# Radially uniform solvent evaporation from a spinning wafer

**Student:** You claim that a resist film on a spinning wafer loses solvent at the same rate at the centre and at the rim. The rim moves faster through the gas. Why does it not dry faster?

**Lecturer:** Because the gas that descends on the wafer arrives with the same speed at every radius. The claim to be derived is

$$k=\Phi(\mathrm{Sc})\,\sqrt{\nu\omega},\qquad j=k\,(C_s-C_\infty),\qquad \mathrm{Sc}=\frac{\nu}{D}.$$

Here $j$ is the evaporated mass per area and time, $C$ the mass concentration of solvent vapour in the gas, $C_s$ its value at the film surface, $C_\infty$ its value far away, $\nu$ the kinematic viscosity of the gas, $D$ the vapour diffusivity and $\omega$ the angular speed in radians per second. The radius $r$ does not appear.

**Student:** Then give me the premises before the algebra.

**Lecturer:** There are five.

1. The gas is an incompressible Newtonian fluid with constant $\nu$ and density $\rho$. Its flow is steady, axisymmetric and laminar, and it has no radial or azimuthal velocity far from the wafer.
2. The wafer is treated as part of an infinite flat disc. The film surface is flat and moves with the wafer.
3. The vapour is dilute. It leaves $\nu$ and $\rho$ unchanged, and the normal gas velocity at the film surface is set to zero. $D$ is constant.
4. $C_s$ and $C_\infty$ are uniform and steady.
5. Of the flow solutions we take the one with radial outflow at every height above the disc and with exponential decay far away.

**Student:** Premise 4 looks like the answer in disguise.

**Lecturer:** It makes the driving difference uniform. The flux is $j=-D\,\partial C/\partial z$ at the surface, and that gradient depends on the gas flow. Its uniformity has to be derived.

## The gas flow

**Lecturer:** Use cylindrical coordinates in the non-rotating frame, with $z$ measured upward from the film surface. Let $p$ be the pressure after the hydrostatic part is removed. Define

$$\zeta=z\sqrt{\omega/\nu},\quad u_r=r\omega P(\zeta),\quad u_\varphi=r\omega Q(\zeta),\quad u_z=\sqrt{\nu\omega}\,H(\zeta).$$

A prime means $d/d\zeta$. Continuity reads

$$\frac1r\frac{\partial(ru_r)}{\partial r}+\frac{\partial u_z}{\partial z}=2\omega P+\omega H'=0 .$$

**Student:** You guessed that $u_z$ does not depend on $r$. What if the momentum equations refuse?

**Lecturer:** Then $r$ would survive in them, so let us look. The axial equation is

$$u_z\frac{\partial u_z}{\partial z}=-\frac1\rho\frac{\partial p}{\partial z}+\nu\frac{\partial^2u_z}{\partial z^2}.$$

Apart from the pressure term, it contains functions of $z$ alone. Hence $p$ is a function of $z$ plus a function of $r$, and $\partial p/\partial r$ is the same at every height. Far away $u_r$ and $u_\varphi$ vanish, so the radial equation there gives $\partial p/\partial r=0$. It is therefore zero everywhere.

The radial equation then is

$$u_r\frac{\partial u_r}{\partial r}+u_z\frac{\partial u_r}{\partial z}-\frac{u_\varphi^2}{r}=\nu\left(\frac{\partial^2u_r}{\partial r^2}+\frac1r\frac{\partial u_r}{\partial r}-\frac{u_r}{r^2}+\frac{\partial^2u_r}{\partial z^2}\right).$$

Since $u_r$ is proportional to $r$, the first three viscous terms add to zero. Each remaining term carries the factor $r\omega^2$. The azimuthal equation, whose left side is $u_r\,\partial_ru_\varphi+u_z\,\partial_zu_\varphi+u_ru_\varphi/r$, reduces in the same way. Dividing by $r\omega^2$ leaves

$$2P+H'=0,\qquad P''=P^2-Q^2+HP',\qquad Q''=2PQ+HQ'.$$

The boundary conditions are $P(0)=H(0)=0$, $Q(0)=1$ and $P(\infty)=Q(\infty)=0$. No $r$ is left in the equations or in the boundary conditions, so the guess is consistent. This is the von Kármán flow.

**Student:** So the rim does drag gas faster, but sideways.

**Lecturer:** Yes. The velocities $u_r$ and $u_\varphi$ grow with $r$, while $u_z$ does not. Because $H'=-2P<0$ above the disc, $H$ is negative there: gas descends to replace what is flung outward.

## The vapour

**Lecturer:** The steady vapour balance is

$$u_r\frac{\partial C}{\partial r}+u_z\frac{\partial C}{\partial z}=D\left(\frac{\partial^2C}{\partial r^2}+\frac1r\frac{\partial C}{\partial r}+\frac{\partial^2C}{\partial z^2}\right).$$

Try $C=C_\infty+(C_s-C_\infty)\,\theta(\zeta)$. All $r$-derivatives vanish, and the equation becomes

$$\theta''=\mathrm{Sc}\,H\,\theta',\qquad\theta(0)=1,\quad\theta(\infty)=0 .$$

Both boundary conditions are independent of $r$, so this profile solves the complete problem.

**Student:** I object. Gas moving outward has already passed over wet resist. It should be loaded with vapour at the rim, and evaporation there should slow down.

**Lecturer:** Let us count the vapour. Integrate the equation for $\theta$ over all $\zeta$, by parts on the right. Since $H(0)=0$, $\theta(\infty)=0$ and $H'=-2P$,

$$-\frac{\theta'(0)}{\mathrm{Sc}}=2\int_0^\infty P\,\theta\,d\zeta .$$

Now compute the excess vapour that crosses a cylinder of radius $r$ per unit time:

$$2\pi r\int_0^\infty u_r(C-C_\infty)\,dz=\pi r^2\,(C_s-C_\infty)\sqrt{\nu\omega}\;2\int_0^\infty P\,\theta\,d\zeta .$$

It grows as $r^2$, exactly as the wafer area inside that cylinder grows. The outward stream does carry more vapour at the rim. It is also a larger stream, fed from above by fresh gas, and its concentration profile stays the same.

**Student:** Then the coefficient follows from the gradient at the surface.

**Lecturer:** One integration gives $\theta'=\theta'(0)\exp\left(\mathrm{Sc}\int_0^\zeta H\,ds\right)$. A second one, from $0$ to $\infty$, must give $-1$. So

$$-\theta'(0)=\frac1{I},\qquad I(\mathrm{Sc})=\int_0^\infty\exp\left(\mathrm{Sc}\int_0^\zeta H(s)\,ds\right)d\zeta .$$

The integral converges because $H$ tends to a negative constant. The flux is

$$j=D\sqrt{\frac{\omega}{\nu}}\;\frac{C_s-C_\infty}{I}.$$

With $D\sqrt{\omega/\nu}=\sqrt{\nu\omega}/\mathrm{Sc}$ this becomes

$$k=\Phi(\mathrm{Sc})\sqrt{\nu\omega},\qquad\Phi(\mathrm{Sc})=\frac{1}{\mathrm{Sc}\;I(\mathrm{Sc})}.$$

That is the claim. At fixed $\nu$, $D$ and $C_s-C_\infty$, the evaporation rate scales as $\omega^{1/2}$. Four times the speed gives twice the rate.

## Getting numbers out of the flow

**Student:** You still owe me $H$. Without it, $\Phi$ is a symbol.

**Lecturer:** Call the limiting downflow $H(\infty)=-c$, with $c>0$, and compress the half-line to the unit interval with $x=e^{-c\zeta}$. The surface is $x=1$ and the far gas is $x=0$. Write

$$P=c^2f(x),\qquad Q=c^2g(x),\qquad H=-c\,[1-S(x)] .$$

From here on, $f_x$ means $df/dx$. Since $d/d\zeta=-c\,x\,d/dx$, continuity becomes $xS_x=2f$. In the radial equation every term carries $c^4$, and

$$x\,(xf_x)_x=f^2-g^2+(1-S)\,xf_x .$$

The left side is $x^2f_{xx}+xf_x$, so $xf_x$ cancels. The azimuthal equation behaves alike:

$$x^2f_{xx}=f^2-g^2-S\,xf_x,\qquad x^2g_{xx}=2fg-S\,xg_x .$$

At $x=0$ the functions $f$, $g$ and $S$ vanish. At $x=1$ we need $f=0$ and $S=1$. The condition $Q(0)=1$ then reads $c=g(1)^{-1/2}$, so $c$ drops out of the problem until the end.

**Student:** Those equations are still nonlinear.

**Lecturer:** So we solve them numerically. Let $S$ and $g$ be polynomials of degree 8 without constant term, and let $f=xS_x/2$. Impose the two differential equations at the seven points $x=(i+\tfrac12)/7$, $i=0,\dots,6$, and add $S(1)=1$ and $f(1)=0$. That makes 16 equations for 16 coefficients. Newton's method takes three steps from the starting profiles

$$S=\frac{12x-9x^2+2x^3}{5},\qquad g=\frac{15x-2x^2}{10}.$$

The result is $c=$ 0.884. The wall slope of the radial flow is

$$a\equiv P'(0)=-c^3f_x(1),$$

and its value is 0.510.

**Student:** A polynomial can satisfy seven points and be wrong between them.

**Lecturer:** Then use a check that involves the whole interval. Integrate the radial equation over $\zeta$. By parts, $\int_0^\infty HP'\,d\zeta=-\int_0^\infty H'P\,d\zeta=2\int_0^\infty P^2\,d\zeta$. Therefore

$$a=\int_0^\infty(Q^2-3P^2)\,d\zeta=c^3\int_0^1\frac{g^2-3f^2}{x}\,dx .$$

The integral gives 0.510, in agreement with the wall slope to within one part in 500.

The same variable turns $I$ into an integral over a finite interval. With $S=\sum_n p_nx^n$ and $d\zeta=-dx/(cx)$,

$$\int_0^\zeta H\,ds=\ln x+T(x),\qquad T(x)=\int_x^1\frac{S(t)}{t}\,dt=\sum_{n=1}^{8}\frac{p_n}{n}(1-x^n),$$

$$\Phi(\mathrm{Sc})=\frac{c}{\mathrm{Sc}\displaystyle\int_0^1x^{\mathrm{Sc}-1}e^{\mathrm{Sc}\,T(x)}\,dx}.$$

## The limit of large Schmidt number

**Student:** I have seen a formula with $\mathrm{Sc}^{-2/3}$ and no integral. Why not use that one?

**Lecturer:** It is the limit of this result for $\mathrm{Sc}\to\infty$. Let us derive it and see what it costs.

Near the surface $P=a\zeta+\tfrac12P''(0)\zeta^2+\dots$, and the radial equation at $\zeta=0$ gives $P''(0)=-1$. From $H'=-2P$ follows

$$H=-a\zeta^2+\frac{\zeta^3}{3}+O(\zeta^4).$$

Set $\zeta=\mathrm{Sc}^{-1/3}y$. The exponent in $I$ becomes

$$\mathrm{Sc}\int_0^\zeta H\,ds=-\frac{a y^3}{3}+\mathrm{Sc}^{-1/3}\,\frac{y^4}{12}+O(\mathrm{Sc}^{-2/3}y^5).$$

**Student:** That expansion holds near the surface. The integral runs to infinity.

**Lecturer:** Choose a fixed $\zeta_1$ so small that $H\le-a\zeta^2/2$ for $\zeta\le\zeta_1$. Up to $\zeta_1$ the integrand lies below $e^{-ay^3/6}$, which is integrable in $y$ and independent of $\mathrm{Sc}$, so the limit may be taken under the integral. Beyond $\zeta_1$, $H$ keeps decreasing, so $H\le-m$ with $m=-H(\zeta_1)>0$. That part of $I$ is at most

$$\frac{e^{-\mathrm{Sc}\,a\zeta_1^3/6}}{\mathrm{Sc}\,m},$$

which vanishes faster than any power of $1/\mathrm{Sc}$.

With the substitution $t=ay^3/3$ the two integrals needed are

$$\int_0^\infty e^{-ay^3/3}dy=\Gamma\!\left(\tfrac43\right)\left(\frac3a\right)^{1/3},\qquad\int_0^\infty y^4e^{-ay^3/3}dy=\frac13\,\Gamma\!\left(\tfrac53\right)\left(\frac3a\right)^{5/3}.$$

Expanding the exponential to first order in $\mathrm{Sc}^{-1/3}$ gives

$$I=\mathrm{Sc}^{-1/3}\,\Gamma\!\left(\tfrac43\right)\left(\frac3a\right)^{1/3}\left[1+\kappa\,\mathrm{Sc}^{-1/3}+O(\mathrm{Sc}^{-2/3})\right],\qquad\kappa=\frac{\Gamma(5/3)}{36\,\Gamma(4/3)}\left(\frac3a\right)^{4/3}.$$

Inserting this in $\Phi=1/(\mathrm{Sc}\,I)$ yields

$$\Phi=\frac{B\,\mathrm{Sc}^{-2/3}}{1+\kappa\,\mathrm{Sc}^{-1/3}+O(\mathrm{Sc}^{-2/3})},\qquad B=\frac{(a/3)^{1/3}}{\Gamma(4/3)} .$$

The numbers are $B=$ 0.620 and $\kappa=$ 0.298.

**Student:** So the correction dies out as the cube root of $\mathrm{Sc}$.

**Lecturer:** To halve it you need eight times the Schmidt number. For a vapour with $\mathrm{Sc}$ of order one, use the integral for $\Phi$. The scaling with $\omega^{1/2}$ and the absence of $r$ hold for either form, since neither used a large $\mathrm{Sc}$.

The curve of the short formula falls slowly towards one, from a factor of 1.57 at $\mathrm{Sc}=1$ to 1.07 at the right end of the axis. Plotted against $\mathrm{Sc}$ are $B\,\mathrm{Sc}^{-2/3}$ and $B\,\mathrm{Sc}^{-2/3}/(1+\kappa\,\mathrm{Sc}^{-1/3})$, each divided by $\Phi$ from the integral. The correction with $\kappa$ removes much of the excess, but at $\mathrm{Sc}$ of order one a visible error remains.

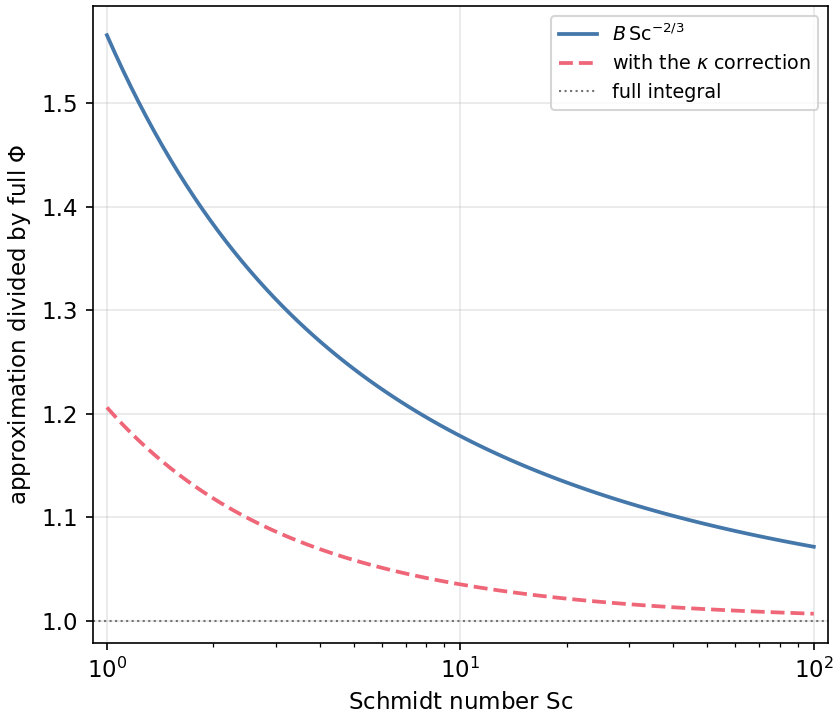

## Where the laminar premise ends

**Student:** Then I can spin as fast as I like, and the rim of a large wafer still dries like the centre. That sounds too good.

**Lecturer:** Look at what was used. The similarity solution exists on paper for every $\omega$ and $r$, because neither appears in the reduced equations. Premise 1 said that the flow is laminar, and nothing above proves that the laminar flow is stable. The number formed from $r$, $\omega$ and $\nu$ is the local Reynolds number

$$\mathrm{Re}_r=\frac{\omega r^2}{\nu}.$$

It grows as $r^2$, so a threshold in $\mathrm{Re}_r$ is crossed first at the rim.

**Student:** And the threshold itself?

**Lecturer:** It has to be supplied from outside this derivation. I add a model criterion: the flow is laminar where $\mathrm{Re}_r<\mathrm{Re}_c$. The laminar result then covers the radii

$$r<r_c=\sqrt{\frac{\mathrm{Re}_c\,\nu}{\omega}},$$

and it covers a whole wafer of radius $R$ as long as

$$\omega<\omega_{\max}=\frac{\mathrm{Re}_c\,\nu}{R^2}.$$

Putting $\omega_{\max}$ into $k$ gives the upper bound of the rate that this result can deliver uniformly over the whole wafer:

$$k_{\max}=\Phi(\mathrm{Sc})\,\frac{\nu}{R}\sqrt{\mathrm{Re}_c}.$$

**Student:** A larger wafer therefore has a lower bound.

**Lecturer:** In this model, yes. The speed limit falls as $1/R^2$ and the uniform rate as $1/R$.

## Numerical illustration: the rim at high speed

**Student:** Take a wafer of 300 mm diameter at 50 revolutions per second. Is its rim covered?

**Lecturer:** We need a model gas and a model solvent. All of the following values are assumed:

| Assumed quantity | Value |
|---|---|
| kinematic viscosity $\nu$ | 1.5 × 10⁻⁵ m²/s |
| vapour diffusivity $D$ | 7.5 × 10⁻⁶ m²/s |
| threshold $\mathrm{Re}_c$ | 2.5 × 10⁵ |
| concentration difference $C_s-C_\infty$ | 0.02 kg/m³ |
| density of liquid solvent $\rho_l$ | 1000 kg/m³ |

The angular speed is $\omega=2\pi$ times the revolutions per second, which is 314 rad/s. At the rim

$$\mathrm{Re}_R=\frac{\omega R^2}{\nu},$$

which equals 4.71 × 10⁵. This exceeds the assumed threshold, so the rim is not covered. The laminar region ends at $r_c=$ 109 mm, and the ring outside it holds 46.9 percent of the wafer area.

**Student:** What is the rate inside?

**Lecturer:** The Schmidt number is 2.0, and the integral gives $\Phi=$ 0.283. Hence $k=\Phi\sqrt{\nu\omega}$ is 19.4 mm/s at every radius below $r_c$. If the volumes of solvent and resist solids add, evaporation thins the film at the rate

$$e=\frac{k\,(C_s-C_\infty)}{\rho_l},$$

which is 0.388 µm/s.

**Student:** And if I had used the short formula $B\,\mathrm{Sc}^{-2/3}$?

**Lecturer:** You would have had 0.391 in place of 0.283, too large by a factor of 1.38. At this Schmidt number the limit overstates the rate.

**Student:** What rate applies in the outer ring?

**Lecturer:** This derivation gives none, because its first premise does not hold there under the model criterion. Neither the uniformity nor the $\omega^{1/2}$ scaling may be carried over to that ring.

**Student:** Then how far must I slow down to bring the rim back?

**Lecturer:** To below $\omega_{\max}/2\pi$, which is 26.5 revolutions per second, or 1590 per minute. At that limit the coefficient is $k_{\max}=$ 14.1 mm/s. Below it, in this model, the whole wafer out to its rim dries with one coefficient, and that coefficient follows $\omega^{1/2}$.